\section{The van der Pauw relation on a one-mode flake}

\subsection{Premises and general statement}

A monolayer graphene flake is modelled as a uniform, isotropic, simply connected sheet with sheet resistance $R_s$. The current is steady, there is no magnetic field, and Ohm's law is local: the sheet current density is $\mathbf K=-\nabla\phi/R_s$. The edge is a piecewise smooth Jordan curve of any outline. Four point contacts $A,B,C,D$ follow one another counterclockwise at smooth points of the edge, and no current crosses the edge elsewhere. With current $I$ entering at the first contact and leaving at the second, define
\begin{equation}
R_{AB,CD}=\frac{\phi_D-\phi_C}{I_{AB}},\qquad
R_{BC,DA}=\frac{\phi_A-\phi_D}{I_{BC}} .
\label{eq:def}
\end{equation}
The van der Pauw relation then reads
\begin{equation}
e^{-\pi R_{AB,CD}/R_s}+e^{-\pi R_{BC,DA}/R_s}=1 .
\label{eq:vdp}
\end{equation}

\subsection{Reduction to the half-plane}

Charge conservation gives $\nabla^2\phi=0$ inside the flake, so $\phi$ is the real part of an analytic function $F=\phi+i\psi$ of $w=X+iY$. The Cauchy--Riemann equations give $\partial_n\phi=\partial_s\psi$, where the normal $n$ points to the right of the direction of travel $s$. The current that crosses a curve from left to right is therefore $-\Delta\psi/R_s$, with $\Delta\psi$ the change of $\psi$ along the curve. On each stretch of edge between current contacts $\psi$ is constant.

By the Riemann mapping theorem and Carath\'eodory's boundary theorem, a conformal map takes the flake to the upper half-plane of a variable $t$ and its edge to the real axis closed by infinity. The map can be chosen so that the contacts lie at finite points $t_A<t_B<t_C<t_D$. Since $F$ stays analytic as a function of $t$ and keeps its values at corresponding points, the voltages, the contact currents and $R_s$ are all unchanged.

For current from $A$ to $B$ the solution is
\begin{equation}
F(t)=\frac{IR_s}{\pi}\ln\frac{t-t_B}{t-t_A},\qquad
\phi(t)=\frac{IR_s}{\pi}\ln\left|\frac{t-t_B}{t-t_A}\right| ,
\label{eq:F}
\end{equation}
with arguments between $0$ and $\pi$. On the real axis $\psi=IR_s$ between $t_A$ and $t_B$, and $\psi=0$ outside this interval. A small counterclockwise semicircle about $t_A$ has $\Delta\psi=-IR_s$, so the current $I$ flows out of $A$ into the sheet. The same step at $t_B$ gives $-I$. These boundary values determine the bounded harmonic function $\psi$, and hence $\phi$ up to a constant.

Let $a=t_B-t_A$, $b=t_C-t_B$ and $c=t_D-t_C$. Equations (\ref{eq:def}) and (\ref{eq:F}), and the latter with $A,B$ replaced by $B,C$, yield
\begin{equation}
\begin{aligned}
P&\equiv e^{-\pi R_{AB,CD}/R_s}=\frac{b(a+b+c)}{(a+b)(b+c)},\\
Q&\equiv e^{-\pi R_{BC,DA}/R_s}=\frac{ac}{(a+b)(b+c)} .
\end{aligned}
\label{eq:PQ}
\end{equation}
Because $b(a+b+c)+ac=(a+b)(b+c)$, the sum $P+Q$ equals 1, which is Eq.~(\ref{eq:vdp}). Both $P$ and $Q$ are cross-ratios of the four contact points. They are unchanged by the M\"obius maps of the half-plane onto itself, which are the remaining freedom in the choice of $t$.

\subsection{The smallest polynomial model}

A linear polynomial maps the unit disk to another disk. The lowest polynomial degree that deforms the outline is two, so take
\begin{equation}
w=L\left(\zeta+\beta\zeta^2\right),\qquad |\zeta|\le1,\quad 0<\beta<\tfrac12 ,
\label{eq:map}
\end{equation}
where $L$ is a length. The outline is
\begin{equation}
X=L(\cos\theta+\beta\cos2\theta),\qquad
Y=L(\sin\theta+\beta\sin2\theta).
\end{equation}
For two points of the closed disk,
\begin{equation}
w_1-w_2=L(\zeta_1-\zeta_2)\left[1+\beta(\zeta_1+\zeta_2)\right].
\end{equation}
The bracket cannot vanish for $2\beta<1$, so the map is one-to-one. Its inverse, followed by a map of the disk to the half-plane, is
\begin{equation}
\zeta(w)=\frac{\sqrt{1+4\beta w/L}-1}{2\beta},\qquad
t=i\,\frac{1-\zeta}{1+\zeta} .
\label{eq:inv}
\end{equation}
The root is the principal one, since $1+4\beta w/L=(1+2\beta\zeta)^2$ and $1+2\beta\zeta$ has a positive real part. At the edge, $\zeta=e^{i\theta}$ gives $t=\tan(\theta/2)$. Equations (\ref{eq:F}) and (\ref{eq:inv}) give the potential everywhere in the flake in closed form.

The deformation is assumed to be $\beta=0.4$, and the contacts are placed at the angles in the following table.

\begin{center}
\begin{tabular}{lcccc}
Contact & $\theta$ & $X/L$ & $Y/L$ & $t$\\
\hline
$A$ & $-2\pi/3$ & $-0.700$ & $-0.520$ & $-\sqrt3$\\
$B$ & $-\pi/3$ & $0.300$ & $-1.212$ & $-1/\sqrt3$\\
$C$ & $\pi/3$ & $0.300$ & $1.212$ & $1/\sqrt3$\\
$D$ & $5\pi/6$ & $-0.666$ & $0.154$ & $2+\sqrt3$
\end{tabular}
\end{center}

The intervals on the real axis are $a=b=2/\sqrt3$ and $c=2+2/\sqrt3$. Inserted in Eq.~(\ref{eq:PQ}), with $(1+\sqrt3)^2=4+2\sqrt3$, they give
\begin{equation}
P=\frac{\sqrt3}{1+\sqrt3},\qquad Q=\frac{1}{1+\sqrt3} .
\label{eq:values}
\end{equation}
The two four-terminal resistances are therefore
\begin{equation}
R_{AB,CD}=\frac{R_s}{\pi}\ln\left(1+\frac1{\sqrt3}\right),\qquad
R_{BC,DA}=\frac{R_s}{\pi}\ln\left(1+\sqrt3\right).
\label{eq:R}
\end{equation}
For an assumed sheet resistance $R_s=600\,\Omega$ they are $R_{AB,CD}=87.0\,\Omega$ and $R_{BC,DA}=192\,\Omega$.

\subsection{Comparison with the general statement}

The two exponentials of the model are $P=0.6340$ and $Q=0.3660$. Their closed forms in Eq.~(\ref{eq:values}) add to 1, as Eq.~(\ref{eq:vdp}) requires.

The relation can also be read in the opposite direction, with the two resistances known and $R_s$ unknown. For positive resistances each exponential in Eq.~(\ref{eq:vdp}) increases with $R_s$, and their sum rises from 0 to 2 as $R_s$ runs from zero to infinity. There is thus one positive solution. Solving the equation with the two model resistances returns $R_s=600\,\Omega$, the value put in. Neither the outline nor the contact positions enter this last step.

Equation (\ref{eq:R}) contains neither $L$ nor $\beta$. If $\beta$ changes while the angles $\theta$ stay fixed, the outline and the contact positions change together, but both resistances keep their values. The straight-line distance between $B$ and $C$, $|w_C-w_B|=\sqrt3\,L(1+\beta)$, does change with $\beta$. Replacing the half-plane intervals in $P$ by straight-line distances between the contacts gives
\begin{equation}
\frac{|w_C-w_B|\,|w_D-w_A|}{|w_C-w_A|\,|w_D-w_B|}=0.4885,
\end{equation}
which is smaller than $P=0.6340$. The resistances are fixed by the cross-ratio of the contacts after the conformal map to the half-plane. An irregular outline changes that map, while the algebra from Eq.~(\ref{eq:F}) to Eq.~(\ref{eq:vdp}) stays the same.

The cross-ratio $P$ of the half-plane intervals is compared with the same ratio formed from straight-line distances in the flake, as functions of $\beta$ with the contact angles $\theta$ fixed at their values in the table. $P$ stays constant, while the straight-line ratio starts close to it for a nearly circular flake and falls further below it as $\beta$ grows. The vertical line marks the deformation $\beta=0.4$ of the model.

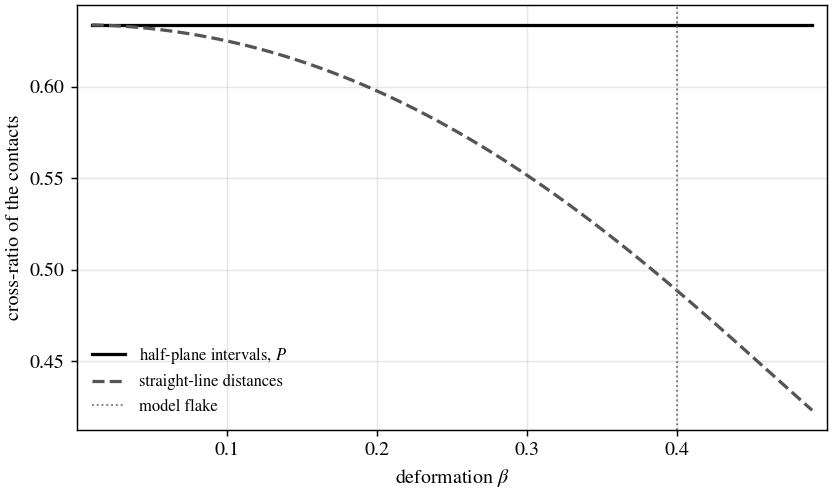

